\section*{Angular separation of spin-orbit torques in an in-plane magnet}

\textbf{Student.} Take a Hall bar of BiSb under CoFeB, magnetized in the plane. Suppose that an alternating current exerts a damping-like and a field-like torque, makes an Oersted field and heats the stack, and that all four give a Hall voltage at twice the drive frequency. How can turning a field in the plane tell them apart?

\textbf{Lecturer.} It splits them into two pairs. The field-like torque and the Oersted field share one angular dependence, and the damping-like torque and the heating share another. To split the second pair we also vary the strength of the field. One classical spin with two modes of deflection shows this in closed form. We use it as a model of such a bilayer and attribute none of its parameters to either material.

\subsection*{One spin with two modes}

\textbf{Lecturer.} The film lies in the $xy$ plane, and $z$ points from the spin-orbit layer to the magnet. The current flows along $x$ and equals $I_0s$, with $s=\sin\tau$ and $\tau=\omega t$. The magnetization is $M_s\mathbf m$, with one unit vector $\mathbf m$ for the whole film. The applied field $\mathbf H$ has magnitude $H>0$ and lies in the plane, at an angle $\phi$ counted from $x$ towards $y$. We take no anisotropy within the plane and write the energy density as
\begin{equation}
e=\mu_0M_s\left(-\mathbf H\cdot\mathbf m+\tfrac12H_km_z^2\right),\qquad H_k>0.
\end{equation}
If a field $H_z$ were applied along $z$ instead, the minimum would lie at $m_z=H_z/H_k$ until $m_z$ reached 1. Thus $H_k$ is the effective out-of-plane saturation field.

Spin-orbit coupling enters through two fields, which we postulate for a spin polarization along $y$: a field-like one, $sH_{\rm FL}\hat{\mathbf y}$, and a damping-like one, $sH_{\rm DL}\,\mathbf m\times\hat{\mathbf y}$. The Oersted field is $sH_{\rm Oe}\hat{\mathbf y}$. The three amplitudes carry signs, are proportional to $I_0$ and do not depend on $\mathbf H$ or $\mathbf m$. With $H_T=H_{\rm FL}+H_{\rm Oe}$ the total field is
\begin{equation}
\mathbf H_{\rm eff}=\mathbf H-H_km_z\hat{\mathbf z}+sH_T\hat{\mathbf y}+sH_{\rm DL}\,\mathbf m\times\hat{\mathbf y}.
\label{field}
\end{equation}

\textbf{Student.} The last term circulates around the $y$ axis, so it is not the gradient of an energy, and you cannot minimize anything. And why should a torque named after damping deflect a magnet at rest?

\textbf{Lecturer.} We balance torques instead. In the Landau--Lifshitz--Gilbert equation the damping term is proportional to $\mathbf m\times d\mathbf m/dt$ and vanishes at rest. The damping-like torque is proportional to $\mathbf m\times(\mathbf m\times\hat{\mathbf y})$ and contains no time derivative. We assume that the damping keeps the stationary state stable and that the drive is slow enough for $\mathbf m$ to follow it. Then $\mathbf m\times\mathbf H_{\rm eff}=0$ at each instant, on the branch that starts from $\mathbf m\parallel\mathbf H$ at $s=0$.

Introduce $\mathbf e_1=(\cos\phi,\sin\phi,0)$ and $\mathbf e_2=(-\sin\phi,\cos\phi,0)$. To first order in the current, $\mathbf m=\mathbf e_1+u\,\mathbf e_2+v\,\hat{\mathbf z}$, where $u$ is a rotation in the plane and $v$ a tilt out of it. These are the two modes. Since $\mathbf H_{\rm eff}$ is parallel to $\mathbf m$, its components along $\mathbf e_2$ and $\hat{\mathbf z}$ must equal $Hu$ and $Hv$ to this order. With $\hat{\mathbf y}\cdot\mathbf e_2=\cos\phi$ and $\mathbf e_1\times\hat{\mathbf y}=\cos\phi\,\hat{\mathbf z}$, Eq.~\eqref{field} gives $sH_T\cos\phi=Hu$ and $sH_{\rm DL}\cos\phi-H_kv=Hv$. The modes decouple:
\begin{equation}
u=\frac{sH_T\cos\phi}{H},\qquad v=\frac{sH_{\rm DL}\cos\phi}{H+H_k}.
\label{modes}
\end{equation}
The applied field alone resists the rotation, while field and anisotropy together resist the tilt. Freezing $u$ would remove $H_T$ from the response and freezing $v$ would remove $H_{\rm DL}$, so both modes are needed.

\subsection*{The second harmonic}

\textbf{Student.} Both deflections carry the same $\cos\phi$. So far the angle separates nothing.

\textbf{Lecturer.} The difference arises in the readout. For a fixed polarity of the Hall contacts, we define the transverse voltage $V$ of the model by
\begin{equation}
\frac{V}{I_0}=s\left(R_Am_z+2R_Pm_xm_y\right)+2s^2\left(R_Nm_x+rH\cos\phi\right).
\label{volt}
\end{equation}
Here $R_A$ is the anomalous Hall resistance at saturation along $z$. The planar Hall term equals $R_P\sin2\psi$ when $\mathbf m$ lies in the plane at an angle $\psi$ to the current.

The second bracket is thermal. The Joule power is proportional to $I_0^2s^2$, and we assume a temperature gradient along $z$ that follows it without lag. It drives an anomalous Nernst field along $\hat{\mathbf z}\times\mathbf m$ and an ordinary Nernst field, taken linear in $H$, along $\hat{\mathbf z}\times\mathbf H$. The $y$ components of these two vectors are $m_x$ and $H\cos\phi$. The coefficients $R_N$ and $r$ are proportional to $I_0$, and the factor 2 is part of their definition. We take $R_A$, $R_P$ and $H_k$ to be unchanged by the heating.

To first order $m_z=v$ and $2m_xm_y=\sin2\phi+2u\cos2\phi$. Inserting Eq.~\eqref{modes} and writing $R_{\rm th}=R_N+rH$, we get
\begin{equation}
\frac{V}{I_0}=sR_P\sin2\phi+s^2\cos\phi\left[\frac{R_AH_{\rm DL}}{H+H_k}+\frac{2R_PH_T}{H}\cos2\phi+2R_{\rm th}\right]+O(s^3).
\end{equation}
The first harmonic supplies $R_P$. We define the second-harmonic resistance as
\begin{equation}
R_{2\omega}=-\frac{1}{\pi I_0}\int_0^{2\pi}V\cos2\tau\,d\tau.
\label{def}
\end{equation}
Because $s^2=\tfrac12(1-\cos2\tau)$, this picks out half the coefficient of $s^2$:
\begin{equation}
R_{2\omega}=\frac{R_AH_{\rm DL}}{2(H+H_k)}\cos\phi+\frac{R_P(H_{\rm FL}+H_{\rm Oe})}{H}\cos2\phi\cos\phi+R_{\rm th}\cos\phi.
\label{main}
\end{equation}
This holds to leading order in $I_0$ at fixed $H>0$, for a single-domain magnet that is isotropic in its easy plane and follows the current quasi-statically. Odd powers of $s$ contain no second harmonic, so the first correction comes from $s^4$ and is of relative order $I_0^2$.

\textbf{Student.} The half stands in the first term and is missing from the second. Is that consistent?

\textbf{Lecturer.} In the second term it has cancelled against the 2 in the slope of $\sin2\psi$. That slope also supplies the $\cos2\phi$ which marks the in-plane mode, whereas the slope of $R_Am_z$ has no angular dependence. The overall sign is a convention: dropping the minus sign in Eq.~\eqref{def} reverses all three terms.

\subsection*{What the angle separates}

\textbf{Lecturer.} Collect the terms as $R_{2\omega}=A\cos\phi+B\cos2\phi\cos\phi$, with
\begin{equation}
A(H)=\frac{R_AH_{\rm DL}}{2(H+H_k)}+R_N+rH,\qquad B(H)=\frac{R_PH_T}{H}.
\label{AB}
\end{equation}

\textbf{Student.} Then I take the $\cos\phi$ Fourier component of an angular scan and call it $A$.

\textbf{Lecturer.} That would mix the modes, because the two functions are not orthogonal. From $\cos2\phi\cos\phi=\tfrac12(\cos\phi+\cos3\phi)$ we have
\begin{equation}
R_{2\omega}=C_1\cos\phi+C_3\cos3\phi,\qquad C_1=A+\tfrac12B,\qquad C_3=\tfrac12B.
\label{fourier}
\end{equation}
Hence $A=C_1-C_3$ and $B=2C_3$. In the model two angles suffice. At $\phi=\pi/4$ the planar Hall signal is at an extremum and has no first-order response to a rotation, while at $\phi=0$ both functions equal 1:
\begin{equation}
A=\sqrt2\,R_{2\omega}(\pi/4),\qquad B=R_{2\omega}(0)-A.
\label{angles}
\end{equation}
The field-like and Oersted fields enter Eq.~\eqref{field} as a sum, so no choice of $\phi$ or $H$ separates them. We have to calculate $H_{\rm Oe}$ from the current distribution and subtract it.

\subsection*{The general statement}

\textbf{Student.} Your two angular functions may be an accident of using one spin. With more degrees of freedom, why should there be no $\sin\phi$ or $\cos5\phi$?

\textbf{Lecturer.} Drop the single spin and keep three premises. The stack is laterally uniform and invariant under rotations about $z$ and reflections in vertical planes. Its stationary state is a unique function of the in-plane field and the uniform in-plane current. Its response can be expanded in powers of that current.

Write the current density as $J=J_x+iJ_y$, and the part of the in-plane electric field that is of second order in it as $E=E_x+iE_y$. With a bar for complex conjugation, the most general quadratic relation at a given $H$ is
\begin{equation}
E=a(\phi)J^2+b(\phi)J\bar J+c(\phi)\bar J^2.
\end{equation}
A rotation by $\beta$ multiplies $J$ and $E$ by $e^{i\beta}$ and sends $\phi$ to $\phi+\beta$. Matching each term fixes its angular dependence:
\begin{equation}
E=a_0e^{-i\phi}J^2+b_0e^{i\phi}J\bar J+c_0e^{3i\phi}\bar J^2.
\end{equation}
The reflection $y\to-y$ conjugates $J$ and $E$. The magnetic field is an axial vector, so $H_x$ reverses, $H_y$ stays, and $\phi\to\pi-\phi$. Each exponential turns into minus its conjugate, and invariance requires $a_0$, $b_0$ and $c_0$ to be imaginary. For a current along $x$, $J$ is real and
\begin{equation}
E_y=J^2\left[\operatorname{Im}(a_0+b_0)\cos\phi+\operatorname{Im}c_0\,\cos3\phi\right].
\end{equation}
The Hall voltage is proportional to $E_y$, so to leading order in $I_0$ a quasi-static drive gives the angular form of Eq.~\eqref{fourier}, however many degrees of freedom there are. The single spin realizes this whole family, since $H_T$ sets $C_3$ and $H_{\rm DL}$ then sets $C_1$ independently.

\textbf{Student.} Then a perfect angular fit is no evidence for a torque.

\textbf{Lecturer.} Correct: any mechanism that meets the three premises passes that test to leading order in $I_0$. Symmetry leaves $A(H)$ and $B(H)$ as two free functions. What the model adds is Eq.~\eqref{AB}, which names their origins and predicts their field dependence. For instance, $HB$ must be the same at every field.

\subsection*{Removing the thermal signal}

\textbf{Student.} The heating still sits in $A$. But heating is quadratic in the current and the torque is linear. Why not vary $I_0$?

\textbf{Lecturer.} The torque voltage is the current times a deflection, so it too is quadratic. Every term of Eq.~\eqref{main} is proportional to $I_0$. Reversing the field does not help either, because every term changes sign under $\phi\to\phi+\pi$. The difference lies in the field strength: the tilt falls as $1/(H+H_k)$, while $R_{\rm th}$ is a straight line in $H$.

Take $R_A$ and $H_k$ as known from a sweep of the field along $z$. Three unknowns remain in $A$, so choose three fields $H_1$, $H_2=H_1+\Delta$ and $H_3=H_1+2\Delta$, and put $A_j=A(H_j)$ and $D_j=H_j+H_k$. The second difference annihilates a straight line, and $1/D_1-2/D_2+1/D_3=2\Delta^2/(D_1D_2D_3)$. Therefore
\begin{equation}
H_{\rm DL}=\frac{D_1D_2D_3}{R_A\Delta^2}\left(A_1-2A_2+A_3\right).
\label{three}
\end{equation}

\textbf{Student.} That is a curvature. What do I lose by using one field, or a slope between two?

\textbf{Lecturer.} If you ascribe all of $A_1$ to the torque, you infer
\begin{equation}
H_{\rm DL}^{(1)}=\frac{2D_1A_1}{R_A}=H_{\rm DL}+\frac{2D_1R_{\rm th}(H_1)}{R_A}.
\label{one}
\end{equation}
If you allow for a constant thermal term and draw a line through $A_1$ and $A_3$ against $1/(H+H_k)$, you infer
\begin{equation}
H_{\rm DL}^{(2)}=\frac{D_1D_3(A_1-A_3)}{R_A\Delta}=H_{\rm DL}-\frac{2rD_1D_3}{R_A}.
\label{two}
\end{equation}
The slope removes $R_N$ but counts the ordinary Nernst term as a torque. Both errors persist when $H_{\rm DL}=0$.

\subsection*{Numbers for a strong thermal signal}

\textbf{Lecturer.} Let the bar have width $w=$ 10 $\mu$m and carry $I_0=$ 2 mA. For the model at this current we assume $R_A=$ 2 $\Omega$, $R_P=$ 0.4 $\Omega$, $\mu_0H_k=$ 800 mT, $\mu_0H_{\rm DL}=$ 1 mT and $\mu_0H_{\rm FL}=$ 0.5 mT. The assumed thermal coefficients are $R_N=$ 3 m$\Omega$ and $r/\mu_0=$ 10 m$\Omega$/T.

We also assume that a fraction $\eta=$ 0.5 of the current flows in the lower layer, which we treat as a wide sheet. Amp\`ere's law gives $H_{\rm Oe}=-\eta I_0/(2w)$ above it. The magnet's own current, taken uniform, makes a field that averages to zero over its thickness. So $\mu_0H_{\rm Oe}=$ −0.0628 mT and $\mu_0H_T=$ 0.437 mT. Equations~\eqref{main} and \eqref{AB} give these resistances, all in m$\Omega$:

\begin{center}
\begin{tabular}{cccccc}
$\mu_0H$ (mT) & $R_{2\omega}(0)$ & $R_{2\omega}(\pi/4)$ & $A$ & $B$ & $R_{\rm th}$\\
\hline
100 & 6.8598 & 3.6141 & 5.1111 & 1.7487 & 4.0\\
500 & 9.1190 & 6.2008 & 8.7692 & 0.3497 & 8.0\\
900 & 12.7825 & 8.9012 & 12.5882 & 0.1943 & 12.0
\end{tabular}
\end{center}

The thermal share of $A$ rises from 78.3 percent at the lowest field to 95.3 percent at the highest. Now treat the two $R_{2\omega}$ columns as readings and work backwards with Eq.~\eqref{angles}. Any row gives $\mu_0HB/R_P=$ 0.437 mT, and subtracting the Oersted field returns $\mu_0H_{\rm FL}=$ 0.500 mT. The heating has not entered this step.

The second-harmonic amplitudes $A$ and $B$ of Eq.~\eqref{AB} are plotted against the field for these parameters at $I_0=$ 2 mA, together with the two parts of $A$. While $B$ falls as $1/H$, $A$ rises and runs close to the straight line $R_{\rm th}$. The damping-like part is the small gap between them, which shrinks from 1.11 m$\Omega$ at the first marked field to 0.588 m$\Omega$ at the third and supplies all the curvature of $A$.

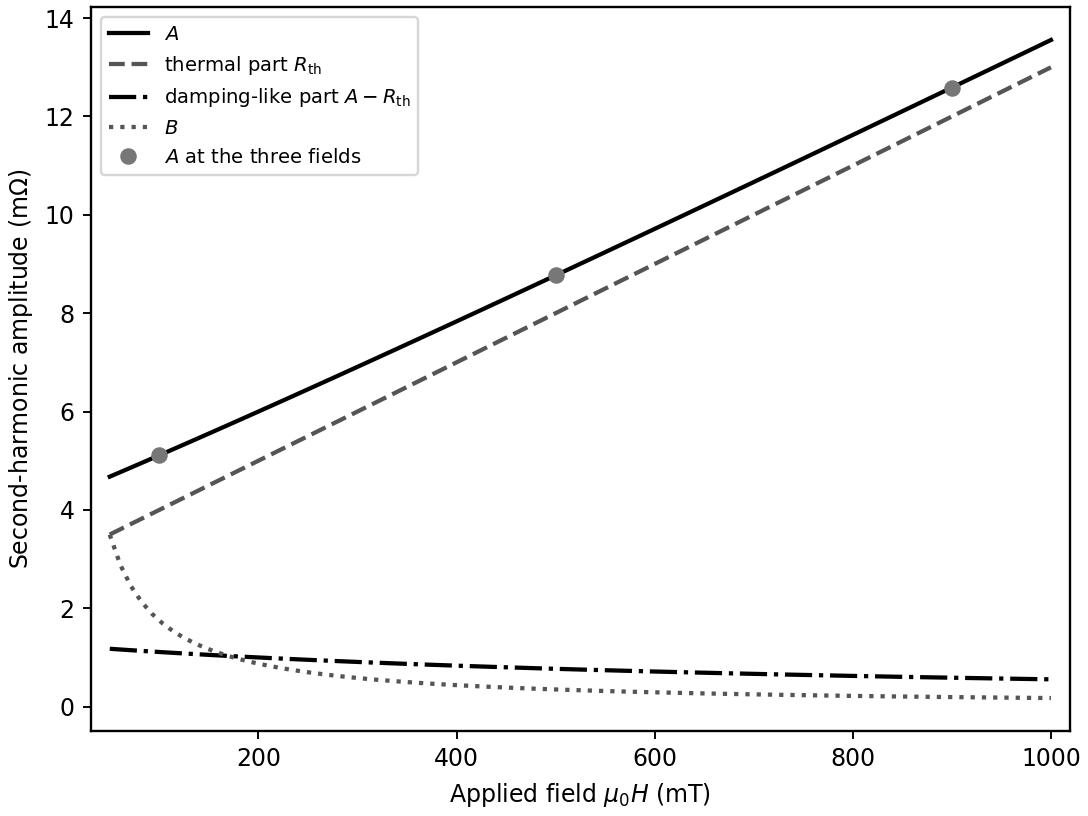

For the damping-like field, Eq.~\eqref{one} gives 4.60 mT, which is too large. Equation~\eqref{two} gives −14.3 mT, which has the wrong sign. The second difference of $A$ is 0.1609 m$\Omega$, and Eq.~\eqref{three} returns 1 mT, the assumed value. Had you inserted $C_1$ in place of $A$ there, the curvature of $B/2$ would have turned the answer into 4.86 mT. 

\textbf{Student.} You recover the torque from a small difference of large numbers. What about noise, and what if the thermal term is not straight?

\textbf{Lecturer.} Let the three $A_j$ have independent errors of standard deviation $\sigma_A$, with $R_A$ and the $D_j$ known. The weights $1,-2,1$ give
\begin{equation}
\sigma_{\rm DL}=\frac{\sqrt6\,D_1D_2D_3}{|R_A|\Delta^2}\,\sigma_A.
\end{equation}
For an assumed $\sigma_A=$ 0.005 m$\Omega$, our fields yield $\mu_0\sigma_{\rm DL}=$ 0.0761 mT. Starting from the same lowest field with steps of 100 mT raises this to 0.606 mT, because $1/(H+H_k)$ departs less from a straight line over the shorter interval.

The linearity of $R_{\rm th}$ is a premise. An added term $qH^2$ has the second difference $2q\Delta^2$ and would shift Eq.~\eqref{three} by $2qD_1D_2D_3/R_A$. That shift depends on the fields chosen, so a fourth field tests for it: in our model the upper and lower triples must return the same $H_{\rm DL}$.

\subsection*{Without linearization}

\textbf{Student.} The second difference could also magnify the terms you dropped when you linearized.

\textbf{Lecturer.} We can calculate their effect. The torque balance says $\mathbf H_{\rm eff}=\lambda\mathbf m$ for some $\lambda$. With $\mathbf m\times\hat{\mathbf y}=(-m_z,0,m_x)$, its three components are linear in $\mathbf m$ and give
\begin{equation}
m_x=\frac{H\cos\phi}{\lambda+s^2H_{\rm DL}^2/(\lambda+H_k)},\qquad
m_y=\frac{H\sin\phi+sH_T}{\lambda},\qquad
m_z=\frac{sH_{\rm DL}\,m_x}{\lambda+H_k}.
\end{equation}
The condition $|\mathbf m|=1$ fixes $\lambda$, and we take the root that tends to $H$ as $s\to0$. Equation~\eqref{volt} then gives $V(s)$ with no expansion.

Both $\sin^2\tau$ and $\sin^4\tau$ contain $\cos2\tau$ with the coefficient $-\tfrac12$. Hence $[V(1)+V(-1)]/(4I_0)$ reproduces $R_{2\omega}$ including its first correction. Evaluate this at $\phi=\pi/4$ for our three fields and pass the values through Eqs.~\eqref{angles} and \eqref{three}. The result is $\mu_0H_{\rm DL}=$ 1.00010 mT, which differs from the assumed value by 100 parts per million. For this model the error of linearization is smaller than the statistical error found above, even though the thermal signal exceeds the damping-like signal at all three fields.